# Full counting statistics of a single-level quantum dot

## Conventions and statement

**What "single level" means.** A dot lies between a left and a right lead, $\alpha=L,R$. Coulomb blockade is taken to leave two charge states of the dot, differing by one electron, and each is taken to be nondegenerate. Call them 0 (empty) and 1 (filled), and let $\varepsilon$ be their energy difference. One fermion operator $d$ then describes the dot:

$$H=\varepsilon\,d^\dagger d+\sum_{\alpha k}E_{\alpha k}\,c_{\alpha k}^\dagger c_{\alpha k}+\sum_{\alpha k}\kappa_\alpha\left(c_{\alpha k}^\dagger d+d^\dagger c_{\alpha k}\right).\tag{1}$$

No charging energy appears in (1), because it has been used to remove the other charge states. The tunnelling amplitudes $\kappa_\alpha$ are real. The leads have constant densities of states $\rho_\alpha$ and infinitely wide bands. Define

$$\Gamma_\alpha=\frac{2\pi}{\hbar}\kappa_\alpha^2\rho_\alpha,\qquad \Gamma=\Gamma_L+\Gamma_R,\qquad \tau=\frac{4\Gamma_L\Gamma_R}{\Gamma^2}.$$

The $\Gamma_\alpha$ are positive rates, so the associated energy is $\hbar\Gamma$. Since $\Gamma^2-4\Gamma_L\Gamma_R=(\Gamma_L-\Gamma_R)^2$, we have $0<\tau\le1$.

**Which way the bias points.** Both leads are thermal at a temperature $T>0$, with occupations $f_\alpha(E)=1/[e^{(E-\mu_\alpha)/k_BT}+1]$. We set $\mu_L-\mu_R=eV$, with $e>0$ the elementary charge. Two products recur:

$$p_+(E)=f_L(E)[1-f_R(E)],\qquad p_-(E)=f_R(E)[1-f_L(E)].$$

Their difference is $f_L-f_R$. Because $f_\alpha/(1-f_\alpha)=e^{-(E-\mu_\alpha)/k_BT}$, their ratio is $p_+/p_-=e^{eV/k_BT}$ at every energy. A function written without its energy argument is evaluated at $E=\varepsilon$.

**What is counted.** Let $n$ be the net number of electrons that enter the right lead during a time $t$, and $P(n,t)$ its distribution. For a real counting field $\chi$,

$$Z(\chi,t)=\sum_nP(n,t)\,e^{n\chi},\qquad \lambda(\chi)=\lim_{t\to\infty}\frac{\ln Z(\chi,t)}{t}.\tag{2}$$

The cumulant rates $c_k$ are the derivatives of $\lambda$ at $\chi=0$. For $V>0$ the current has magnitude $ec_1$, and the Fano factor is $F=c_2/c_1$.

**What is to be shown.** With the abbreviation

$$B(E,\chi)=p_+(E)\,(e^{\chi}-1)+p_-(E)\,(e^{-\chi}-1),\tag{3}$$

the generating function for sequential tunnelling is

$$\lambda(\chi)=-\frac{\Gamma}{2}+\sqrt{\frac{\Gamma^2}{4}+\Gamma_L\Gamma_R\,B(\varepsilon,\chi)}.\tag{4}$$

It has the symmetry

$$\lambda(\chi)=\lambda(-\chi-A),\qquad A=\ln\frac{f_L(1-f_R)}{f_R(1-f_L)}=\frac{eV}{k_BT}.\tag{5}$$

At large bias, meaning $f_L\to1$ and $f_R\to0$,

$$F=\frac{\Gamma_L^2+\Gamma_R^2}{\Gamma^2}.\tag{6}$$

## Route 1: the tilted rate matrix

**Why two probabilities describe the dot.** The Hamiltonian conserves the total electron number, and the initial density matrix is taken to commute with that number. The density matrix then commutes with it at all later times, so $\langle d\rangle=0$. This expectation value is the off-diagonal element of the reduced density matrix of the dot, which is therefore diagonal.

**Where the rates come from.** Fermi's golden rule gives the rate of a jump as $2\pi\kappa_\alpha^2/\hbar$ times the density of available lead states at the energy $\varepsilon$. That density is $\rho_\alpha f_\alpha$ for a jump into the dot and $\rho_\alpha(1-f_\alpha)$ for a jump out of it. The filling and emptying rates are thus

$$a_\alpha=\Gamma_\alpha f_\alpha,\qquad b_\alpha=\Gamma_\alpha(1-f_\alpha).\tag{7}$$

Write $a=a_L+a_R$ and $b=b_L+b_R$. The Fermi functions cancel in the sum: $a+b=\Gamma$. The premise of this route is that (7) holds at each instant, whatever jumps came before, so that the charge of the dot is a Markov process.

**How the count enters.** Let $P_j(n,t)$ be the probability that the dot is in state $j$ and the count stands at $n$, with $n=0$ at $t=0$. A jump across the left barrier leaves $n$ unchanged. A jump out to the right raises it by one, and a jump in from the right lowers it by one. Balancing gain and loss gives

$$\begin{aligned}\dot P_0(n)&=-aP_0(n)+b_LP_1(n)+b_RP_1(n-1),\\ \dot P_1(n)&=-bP_1(n)+a_LP_0(n)+a_RP_0(n+1).\end{aligned}\tag{8}$$

**Why the diagonal carries no counting field.** Multiply (8) by $e^{n\chi}$, sum over $n$, and put $z_j=\sum_nP_j(n,t)e^{n\chi}$. Shifting the summation index turns $P_1(n-1)$ into $e^\chi z_1$ and $P_0(n+1)$ into $e^{-\chi}z_0$. The loss terms contain no shift and acquire no factor. The infinite set (8) becomes two equations, $\dot{\mathbf z}=M(\chi)\mathbf z$, with

$$M(\chi)=\begin{pmatrix}-a&b_L+b_Re^{\chi}\\ a_L+a_Re^{-\chi}&-b\end{pmatrix}.\tag{9}$$

Rows and columns are labelled 0 and 1. If the column $\mathbf q$ holds the initial probabilities and $\mathbf 1$ is a column of ones, then $Z=\mathbf 1^{\mathsf T}e^{Mt}\mathbf q$.

**Which terms cancel in the determinant.** The trace of $M$ is $-\Gamma$. In the determinant the products $a_Lb_L$ and $a_Rb_R$ drop out; they belong to electrons that return to the lead they came from. What remains is

$$\det M=a_Lb_R(1-e^{\chi})+a_Rb_L(1-e^{-\chi})=-\Gamma_L\Gamma_RB.$$

The eigenvalues therefore solve

$$\lambda^2+\Gamma\lambda=\Gamma_L\Gamma_RB,\tag{10}$$

and are $\lambda_\pm=-\Gamma/2\pm D$ with $D^2=\Gamma^2/4+\Gamma_L\Gamma_RB$. Although $B$ can be negative, $D$ is real, because the same quantity can be written

$$D^2=\tfrac14(a-b)^2+M_{01}M_{10},$$

and both off-diagonal elements are positive for real $\chi$. Taking the positive root, $D>|a-b|/2$.

**Why the larger root is the one that counts.** It must be checked that its weight in $Z$ does not vanish. For a $2\times2$ matrix with distinct eigenvalues,

$$e^{Mt}=\frac{(M-\lambda_-)\,e^{\lambda_+t}-(M-\lambda_+)\,e^{\lambda_-t}}{2D},\tag{11}$$

as one verifies by applying both sides to each eigenvector. The diagonal elements of $M-\lambda_-$ are $D\pm(b-a)/2$, which are positive by the last inequality. Its off-diagonal elements are positive too. Hence

$$Z=C_+e^{\lambda_+t}+C_-e^{\lambda_-t},\qquad C_+=\frac{\mathbf 1^{\mathsf T}(M-\lambda_-)\,\mathbf q}{2D}>0$$

for every initial distribution. It follows that $\ln Z=\lambda_+t+\ln C_++O(e^{-2Dt})$. The limit (2) is $\lambda_+$, which is (4), and the initial state has dropped out. At $\chi=0$ the formula gives $\lambda=0$, as normalisation requires.

**Why the choice of barrier does not matter.** Counting the electrons that leave the left lead gives a matrix with the same diagonal and with off-diagonal elements $b_Le^{-\chi}+b_R$ and $a_Le^{\chi}+a_R$. This matrix is $UMU^{-1}$ with $U=\mathrm{diag}(1,e^\chi)$. A similarity transformation preserves eigenvalues, so both barriers give the same $\lambda$.

**Where the symmetry sits in the matrix.** By (7), $e^A=a_Lb_R/(a_Rb_L)$. This is the product of the rates that carry an electron from left to right, divided by the product for the reverse passage. Substituting it in (9) gives

$$M_{01}(-\chi-A)=\frac{b_L}{a_L}M_{10}(\chi),\qquad M_{10}(-\chi-A)=\frac{a_L}{b_L}M_{01}(\chi).$$

These two relations combine into

$$M(-\chi-A)=W\,M(\chi)^{\mathsf T}\,W^{-1},\qquad W=\mathrm{diag}(1-f_L,\,f_L).\tag{12}$$

Neither transposition nor similarity changes the eigenvalues, which proves (5).

**What the symmetry says at finite time.** Let the dot start in equilibrium with the left lead, so that $\mathbf q=W\mathbf 1$. Then (12) gives

$$Z(-\chi-A,t)=\mathbf 1^{\mathsf T}We^{M(\chi)^{\mathsf T}t}\,\mathbf 1=\mathbf q^{\mathsf T}e^{M(\chi)^{\mathsf T}t}\,\mathbf 1=Z(\chi,t).$$

Comparing the coefficients of $e^{n\chi}$ yields the fluctuation theorem $P(n,t)=e^{nA}P(-n,t)$ at every $t$ for this initial state. Another initial state changes $C_+$ but leaves (5) intact.

**Cumulants without differentiating a square root.** Differentiate (10) once and twice at $\chi=0$, using $\lambda(0)=0$, $B'=p_+-p_-$ and $B''=p_++p_-$. The results are $\Gamma c_1=\Gamma_L\Gamma_R(p_+-p_-)$ and $2c_1^2+\Gamma c_2=\Gamma_L\Gamma_R(p_++p_-)$, that is,

$$c_1=\frac{\Gamma_L\Gamma_R}{\Gamma}(f_L-f_R),\qquad c_2=\frac{\Gamma_L\Gamma_R}{\Gamma}(p_++p_-)-\frac{2c_1^2}{\Gamma}.\tag{13}$$

Since $(p_++p_-)/(p_+-p_-)=\coth(A/2)$, the Fano factor at any $V>0$ is

$$F=\coth\frac A2-\frac{2c_1}{\Gamma}.\tag{14}$$

As $V\to0$, (14) gives $c_2\to2c_1/A$. With the linear conductance $G=\lim ec_1/V$, this is the fluctuation–dissipation relation $e^2c_2=2k_BTG$.

**What "large bias" has to mean.** For $f_L\to1$ and $f_R\to0$ we have $A\to\infty$ and $c_1\to\Gamma_L\Gamma_R/\Gamma$. Then (14) becomes $F=1-2\Gamma_L\Gamma_R/\Gamma^2$, which is (6). The condition $eV\gg k_BT$ does not suffice: the level must lie between the chemical potentials, many $k_BT$ from each. If instead it lies far above both, $c_1/\Gamma\to0$, and (14) gives the Poisson value $F\to1$ at large $A$.

## Route 2: scattering of independent fermions

**Why a one-particle problem suffices.** The Hamiltonian (1) is quadratic in fermion operators. Each creation operator therefore evolves into a linear combination of creation operators, with coefficients fixed by the one-particle Schrödinger equation. This route solves that equation and then counts many-electron configurations. It uses no jump rates.

**How the leads become lines.** Unfold each lead into a line on which electrons move at a constant velocity $v$, incoming for $x<0$ and outgoing for $x>0$. Let $\psi_\alpha(x)$ be the amplitude on the line and $\phi$ that on the dot. At energy $E$,

$$\begin{aligned}E\psi_\alpha&=-i\hbar v\,\partial_x\psi_\alpha+\hbar\sqrt{v\Gamma_\alpha}\,\delta(x)\,\phi,\\ E\phi&=\varepsilon\phi+\sum_\alpha\hbar\sqrt{v\Gamma_\alpha}\,\psi_\alpha(0).\end{aligned}\tag{15}$$

To check the coupling, give the line a length $\ell$. Then $\kappa_\alpha=\hbar\sqrt{v\Gamma_\alpha/\ell}$ and $\rho_\alpha=\ell/(2\pi\hbar v)$, which reproduce the definition of $\Gamma_\alpha$. The function $\psi_\alpha$ jumps at the origin, and we define $\psi_\alpha(0)$ as the mean of its two one-sided values.

**Where the level width comes from.** Introduce the flux amplitudes $u_\alpha=\sqrt v\,\psi_\alpha(0^-)$ and $w_\alpha=\sqrt v\,\psi_\alpha(0^+)$, and the detuning $\omega=(E-\varepsilon)/\hbar$. Integrating the first line of (15) across the origin, and rewriting the second, gives

$$w_\alpha=u_\alpha-i\sqrt{\Gamma_\alpha}\,\phi,\qquad \omega\phi=\frac12\sum_\alpha\sqrt{\Gamma_\alpha}\,(u_\alpha+w_\alpha).\tag{16}$$

Inserting the first relation in the second yields $(\omega+i\Gamma/2)\phi=\sum_\alpha\sqrt{\Gamma_\alpha}\,u_\alpha$. The imaginary term is the action on the dot of the waves that the dot itself emits. Eliminating $\phi$ gives $w_\alpha=\sum_\beta S_{\alpha\beta}u_\beta$, with

$$S_{\alpha\beta}=\delta_{\alpha\beta}-\frac{i\sqrt{\Gamma_\alpha\Gamma_\beta}}{\omega+i\Gamma/2}.\tag{17}$$

The vector $(\sqrt{\Gamma_L},\sqrt{\Gamma_R})$ is an eigenvector of $S$ with eigenvalue $(\omega-i\Gamma/2)/(\omega+i\Gamma/2)$. The vector orthogonal to it has eigenvalue 1. Both eigenvalues have unit modulus, so $S$ is unitary. The transmission probability, equal in the two directions, is

$$\mathcal T(E)=|S_{RL}|^2=\frac{\Gamma_L\Gamma_R}{\omega^2+\Gamma^2/4}.\tag{18}$$

Its peak value is $\tau$, and its full width at half maximum in energy is $\hbar\Gamma$.

**How many attempts occur in a time $t$.** Cut the energy axis into slices of width $\Delta$, and treat $S$ and the $f_\alpha$ as constant within each slice. On one slice the functions $\Delta^{-1/2}e^{2\pi imE/\Delta}$, with integer $m$, form a complete orthonormal set. They are wave packets that reach the dot at intervals $2\pi\hbar/\Delta$. Each slice thus delivers $t\Delta/(2\pi\hbar)$ packets from each lead in a time $t$.

Within a slice the thermal state assigns the same occupation to all modes, so it has the same product form in the packet basis. The incoming packets are therefore occupied independently, with probability $f_\alpha(E)$. A constant $S$ maps the incoming pair of packets with label $m$ onto the outgoing pair with the same label. Each pair is an independent trial. We take $t\to\infty$ before $\Delta\to0$, and assume that the packets straddling the ends of the counting interval add to $\ln Z$ a term that grows more slowly than $t$.

**What one trial yields.** The count is the outgoing minus the incoming occupation of the right packet. There are four incoming configurations.

- Both packets are empty. Then $n=0$.
- The left is filled and the right empty, with probability $p_+(E)$. Then $n=1$ with probability $\mathcal T$, and otherwise $n=0$.
- The right is filled and the left empty, with probability $p_-(E)$. Then $n=-1$ with probability $\mathcal T$, and otherwise $n=0$.
- Both are filled. By anticommutation, the product of the two creation operators goes into $\det S$ times the product of the two outgoing ones. Since $|\det S|=1$, both outgoing packets are filled with certainty, and $n=0$.

The generating function of one trial is consequently

$$1+\mathcal Tp_+(e^\chi-1)+\mathcal Tp_-(e^{-\chi}-1)=1+\mathcal T(E)\,B(E,\chi).\tag{19}$$

**Why a logarithm is integrated.** Generating functions of independent trials multiply, so their logarithms add. Summing over packets and slices and dividing by $t$ gives the Levitov–Lesovik formula

$$\Lambda(\chi)=\int_{-\infty}^{\infty}\frac{dE}{2\pi\hbar}\,\ln\left[1+\mathcal T(E)\,B(E,\chi)\right].\tag{20}$$

We write $\Lambda$ for this version of the limit (2), since no condition has yet been placed on $\hbar\Gamma$.

**Why weak coupling does not allow the logarithm to be expanded.** Reducing both couplings in proportion narrows the resonance but leaves its height $\tau$ unchanged. All powers of $\mathcal T$ then contribute at the same order in $\Gamma$. The substitution $E=\varepsilon+\hbar\Gamma\xi/2$ displays this:

$$\Lambda(\chi)=\frac{\Gamma}{4\pi}\int_{-\infty}^{\infty}d\xi\,\ln\left[1+\frac{\tau\,B(\varepsilon+\hbar\Gamma\xi/2,\chi)}{1+\xi^2}\right].\tag{21}$$

The Fermi functions depend on $\xi$ through $\eta\xi$, where $\eta=\hbar\Gamma/(2k_BT)$. Let $\eta\to0$ at fixed $\tau$, $\chi$ and $(\varepsilon-\mu_\alpha)/k_BT$. At each $\xi$, the function $B$ tends to its value at $\varepsilon$.

**Why the limit may be taken under the integral.** By (3), $1+B$ is a weighted mean of $e^\chi$, $e^{-\chi}$ and 1, with nonnegative weights $p_+$, $p_-$ and $1-p_+-p_-$. It thus lies between $e^{-|\chi|}$ and $e^{|\chi|}$. So does $1+\mathcal TB$, because $0\le\mathcal T\le1$. The inequality $|\ln(1+y)|\le|y|/\min(1,1+y)$ then bounds the modulus of the integrand in (21) by

$$\frac{e^{|\chi|}\,(e^{|\chi|}-1)}{1+\xi^2}.$$

This bound is integrable and independent of $\eta$ and the $\mu_\alpha$. The dominated convergence theorem therefore applies.

**Where the square root comes from.** The remaining integral has the form

$$J(y)=\int_{-\infty}^{\infty}d\xi\,\ln\left(1+\frac{y}{1+\xi^2}\right),\qquad y=\tau B>-1.$$

Differentiating with respect to $y$ removes the logarithm, and $J(0)=0$ fixes the constant of integration:

$$J'(y)=\int_{-\infty}^{\infty}\frac{d\xi}{\xi^2+1+y}=\frac{\pi}{\sqrt{1+y}},\qquad J(y)=2\pi\left(\sqrt{1+y}-1\right).\tag{22}$$

Hence

$$\frac{\Lambda(\chi)}{\Gamma}\to\frac12\left(\sqrt{1+\tau B(\varepsilon,\chi)}-1\right).$$

Since $\tau\Gamma^2/4=\Gamma_L\Gamma_R$, the right side is $\lambda/\Gamma$ with $\lambda$ given by (4).

**Why the symmetry holds before the limit.** At every energy $p_+=e^Ap_-$, with one and the same $A$. The replacement $\chi\to-\chi-A$ turns $p_+e^\chi$ into $p_-e^{-\chi}$ and conversely, so it leaves $B(E,\chi)$ unchanged. By (20), $\Lambda(\chi)=\Lambda(-\chi-A)$ at any coupling strength, and (5) follows in the limit.

**The Fano factor from two Lorentzian integrals.** Differentiating (20) at $\chi=0$ gives

$$\begin{aligned}\Lambda'(0)&=\int\frac{dE}{2\pi\hbar}\,\mathcal T\,(f_L-f_R),\\ \Lambda''(0)&=\int\frac{dE}{2\pi\hbar}\left[\mathcal T\,(p_++p_-)-\mathcal T^2(f_L-f_R)^2\right],\end{aligned}\tag{23}$$

where all functions in the integrands are taken at $E$. Let $\mu_L\to\infty$ and $\mu_R\to-\infty$ at fixed $\varepsilon$, $\Gamma$ and $T$. The integrands become $\mathcal T$ and $\mathcal T(1-\mathcal T)$. The integrals of $(1+\xi^2)^{-1}$ and $(1+\xi^2)^{-2}$ over the real line are $\pi$ and $\pi/2$, so

$$\Lambda'(0)\to\frac{\Gamma\tau}{4},\qquad \Lambda''(0)\to\frac{\Gamma\tau}{4}\left(1-\frac\tau2\right).$$

The ratio is $1-\tau/2$, which is (6). It lies in the interval $1/2\le F<1$ and takes the value $1/2$ for equal barriers.

## What each route assumes

**Premises common to both.** There is one nondegenerate level, with couplings independent of energy and time. The leads stay thermal, with fixed chemical potentials and a common temperature. The count is a net number of electrons, and the counting time tends to infinity.

**Premises of route 1.** The jumps are Markovian, and their rates are the golden-rule values at the sharp energy $\varepsilon$. Within these premises the route gives $Z$ at every time through (11), including its dependence on the initial state. It makes no use of the quadratic form of $H$.

**What that freedom allows.** Let the filled state be $g$-fold degenerate, with each of its states coupled at the same $\Gamma_\alpha$ to lead channels of its own. Let Coulomb blockade still forbid a second electron. An entering electron has $g$ states to choose from, while a leaving electron starts from one. Thus $a_\alpha$ is replaced by $ga_\alpha$ in (9) and $b_\alpha$ is unchanged. The trace and determinant give

$$\lambda_g=-\frac{ga+b}{2}+\sqrt{\frac{(ga+b)^2}{4}+g\,\Gamma_L\Gamma_RB}.$$

The counting field still enters through $B$, so (5) survives with the same $A$. At large bias $a=\Gamma_L$ and $b=\Gamma_R$, and

$$F_g=\frac{g^2\Gamma_L^2+\Gamma_R^2}{(g\Gamma_L+\Gamma_R)^2}.\tag{24}$$

Nondegeneracy is therefore a real premise of (4) and (6).

**Premises of route 2.** The Hamiltonian is quadratic, the scattering is coherent and elastic, and the ends of the counting interval do not contribute to the long-time rate. The degenerate dot just described falls outside these premises, since the exclusion of a second electron is an interaction between different dot states. No Markov property is assumed, and (20) needs no weak coupling.

**Two ways from (20) to (4).** One is the limit $\hbar\Gamma/k_BT\to0$ taken above. The other is $\mu_L\to\infty$, $\mu_R\to-\infty$, in which $B\to e^\chi-1$ at every energy. The same integrable bound applies, and (22) gives (4) with $f_L=1$ and $f_R=0$. This limit is taken at fixed $\varepsilon$, $\Gamma$ and $T$, so the distance of the level from each chemical potential becomes large compared with both $\hbar\Gamma$ and $k_BT$. In this limit the Hamiltonian (1) gives (6) at any fixed value of $\hbar\Gamma/k_BT$.

**What the weak-coupling limit does not say.** It makes the difference $(\Lambda-\lambda)/\Gamma$ vanish at a fixed level position. It does not make the ratio of the two currents approach 1 uniformly in $\varepsilon$. To see this, put $\mu_{L,R}=\pm eV/2$ with $V>0$, and let $\varepsilon\to\infty$ at fixed $\Gamma$, deep into the blockade.

By (18), $\varepsilon^2\mathcal T(E)\to\hbar^2\Gamma_L\Gamma_R$ at each $E$. From $\varepsilon^2\le2(\varepsilon-E)^2+2E^2$ we have $\varepsilon^2\mathcal T\le2\hbar^2\Gamma_L\Gamma_R+2E^2$, while $f_L-f_R$ falls exponentially with $|E|$. Dominated convergence applies again. With $\int(f_L-f_R)\,dE=eV$, (23) gives

$$\Lambda'(0)\simeq\frac{\hbar\,\Gamma_L\Gamma_R\,eV}{2\pi\varepsilon^2}.\tag{25}$$

The rate $c_1$ in (13) falls as $e^{-\varepsilon/k_BT}$ instead. Transmission through the tail of the resonance, which (7) omits, therefore exceeds the sequential current for a sufficiently distant level.

**The two routes on one model dot.** Take a model dot in the channel of a semiconductor transistor, with source and drain as the leads and a gate that sets $\varepsilon$. Assume one nondegenerate level, with assumed rates $\Gamma_L$ = 2 × 10⁹ s$^{-1}$ and $\Gamma_R$ = 10⁹ s$^{-1}$. At $T$ = 1 K and $V$ = 1 mV, applied as $\mu_{L,R}=\pm eV/2$, the model has $A$ = 11.6 and $\eta$ = 0.0115. In the table, route 1 is evaluated from (13) and (14), and route 2 from the integrals (23).

| $\varepsilon$ (meV) | Current, route 1 (pA) | Current, route 2 (pA) | $F$, route 1 | $F$, route 2 |
|---|---|---|---|---|
| 0 | 106.2 | 106.0 | 0.558 | 0.558 |
| 0.5 | 53.40 | 53.37 | 0.778 | 0.778 |
| 1.0 | 0.322 | 0.375 | 0.999 | 0.999 |
| 1.5 | 9.75 × 10⁻⁴ | 0.0186 | 1.000 | 1.000 |

In the first row the level is at the centre of the bias window, and both Fano factors lie within one percent of the value 0.556 given by (6). A twofold degenerate level with the same rates would have the large-bias value 0.680, by (24). In the second row the level is aligned with $\mu_L$. In these two rows the currents of the two routes agree to within one percent.

In all four rows the two mean transfer rates differ by less than a thousandth of $\Gamma$. In the last row, however, the sequential rate is itself smaller than that difference, and the scattering current is 19 times the sequential one.

The currents of the two routes stay together until the level is several $k_BT$ above $\mu_L$, and then they part. The figure shows them against $\varepsilon$ on a logarithmic scale, for the same model dot at $T$ = 1 K and $V$ = 1 mV. The sequential current from (13) continues to fall exponentially, while the scattering current from (23) bends towards the $1/\varepsilon^2$ tail (25).

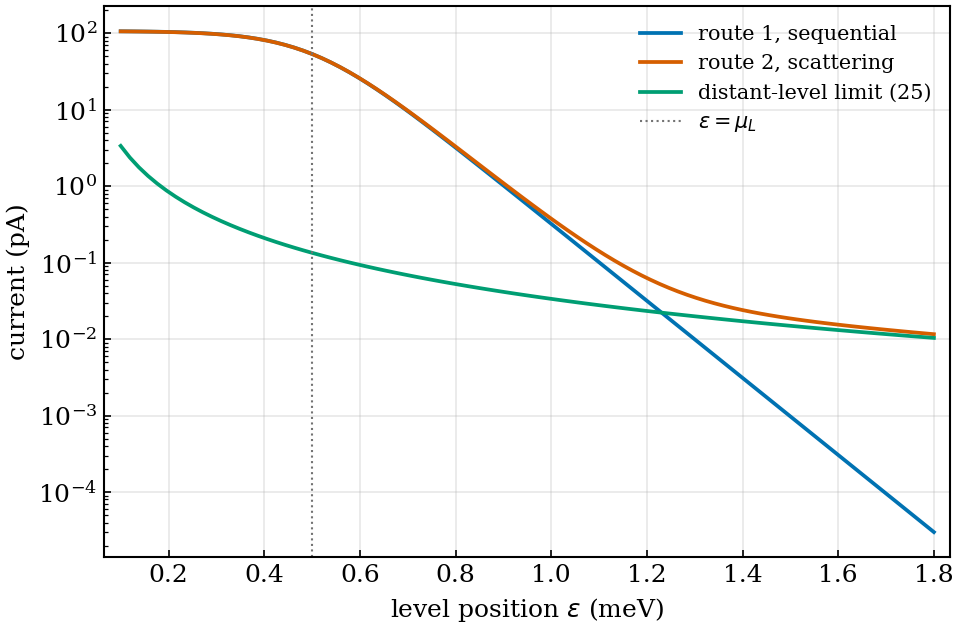

